# Mobile-ion threshold loss through the interpoly dielectric

Positive ions that cross from the control-gate face of an interpoly dielectric to the floating-gate face lower the control-gate threshold, although every stored electron stays.

## Loss per transferred charge

The film has thickness $d$, permittivity $\varepsilon$ and $C_i=\varepsilon/d$. All charges and capacitances are per interpoly area. At threshold the floating-gate potential $V_f$ is fixed, and so is the charge $\sigma$ on the gate's upper face. For an ion sheet $Q$ at distance $x$ from the control gate, Gauss's law gives

$$V_{CG}=V_f-\frac{\sigma d+Qx}{\varepsilon}.$$

Moving charge $q$ from $x=0$ to $x=d$ therefore causes a loss $\Delta V=q/C_i$. Stored charge $-Q_s$ enters through $\sigma$ and raises the threshold by $W=Q_s/C_i$.

## Retention model

- All electrodes except the floating gate are grounded, and built-in potentials are zero. The floating gate has capacitance $C_b$ to the electrodes other than the control gate.
- Ions of total charge $Q_i$ start at the control-gate face. Their release rate is assumed to be $\beta F$ per ion, where $F$ is the field towards the floating gate. Transit time and diffusion are neglected.

Charge balance gives $F=(Q_s-q)/[(C_i+C_b)d]$. With $1/\tau=\beta F(q=0)$,

$$\frac{dq}{dt}=\frac{Q_i-q}{\tau}\left(1-\frac{q}{Q_s}\right).$$

## Dimensional analysis

The six quantities $\Delta V,Q_i,C_i,Q_s,t,\tau$ contain three independent dimensions, which leaves three groups: $y=C_i\Delta V/Q_i$, $r=Q_i/Q_s$ and $s=t/\tau$. The rate equation becomes $y'=(1-y)(1-ry)$, with $y(0)=0$, so

$$y(r,s)=\frac{1-e^{-(1-r)s}}{1-re^{-(1-r)s}},\qquad y(1,s)=\frac{s}{1+s}.$$

## Regimes and crossovers

Expanding this solution gives:

| Regime | $y$ with leading correction |
|---|---|
| $s\to0$ | $s-(1+r)s^2/2$ |
| $s\to\infty$, $r<1$ | $1-(1-r)e^{-(1-r)s}$ |
| $s\to\infty$, $r=1$ | $1-1/s$ |
| $s\to\infty$, $r>1$ | $1/r-(r-1)e^{-(r-1)s}/r^2$ |
| $r\to0$, fixed $s$ | $1-e^{-s}+re^{-s}(1-e^{-s}-s)$ |

For $r\to\infty$ at fixed $rs$, use $y(r,s)=y(1/r,rs)/r$ and the last row.

The final loss is

$$\Delta V_\infty=\min(Q_i/C_i,\;W).$$

For $Q_i\le Q_s$ all ions move. For $Q_i>Q_s$ the field vanishes first. The crossover is $Q_i=Q_s$. In time, the early line $y=s$ meets the plateau at $t_\times=\tau\min(1,1/r)$.

**Thickness.** Hold $Q_i$, $W$, $\beta$ and $\kappa=C_i/(C_i+C_b)$ fixed. Then $\tau=d/(\beta\kappa W)$ and $r=d/d^*$, with $d^*=\varepsilon W/Q_i$. The final loss grows as $Q_id/\varepsilon$ up to $d^*$ and equals $W$ beyond it. The early loss is

$$\Delta V\simeq\frac{\beta\kappa WQ_it}{\varepsilon}\left[1-\frac{\beta\kappa Wt}{2}\left(\frac1d+\frac1{d^*}\right)\right],$$

whose leading term is independent of $d$.

## Numbers for a model EEPROM cell

Assumed parameters are $d=$ 40 nm, relative permittivity 4, $W=$ 4 V, singly charged sodium ions at 2 × 10¹¹ cm⁻², and $\tau=$ 10⁷ s.

- Charge ratio: $r=$ 0.0905. Since $r<1$, all ions move.
- Final loss: 0.362 V.
- Loss after 3 × 10⁷ s: 0.340 V.
- Time to half the final loss, $\tau\ln(2-r)/(1-r)$: 7.11 × 10⁶ s.
- Crossover ion density at this thickness: 2.21 × 10¹² cm⁻².
- Crossover thickness at this ion density: 442 nm.

Film thickness $d$ is varied in the plot of the loss at three times and in the final state, with $W=$ 4 V, relative permittivity 4, ion density 2 × 10¹¹ cm⁻², $\beta$ and $\kappa$ held fixed, so that $\tau\propto d$ with the model cell's value at 40 nm. The final loss rises in proportion to $d$ and bends to the constant $W$ at $d^*$. Each finite-time curve follows the final loss in thin films and then levels off, at a lower loss the earlier the time.

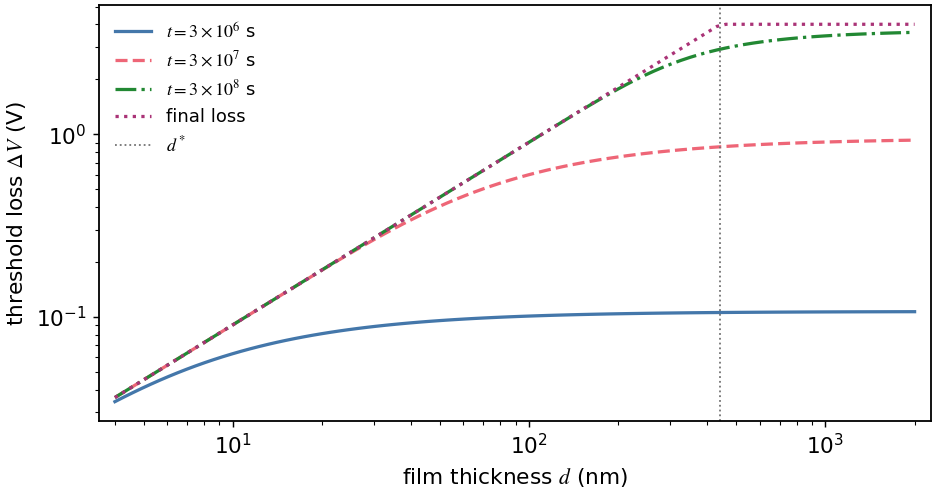

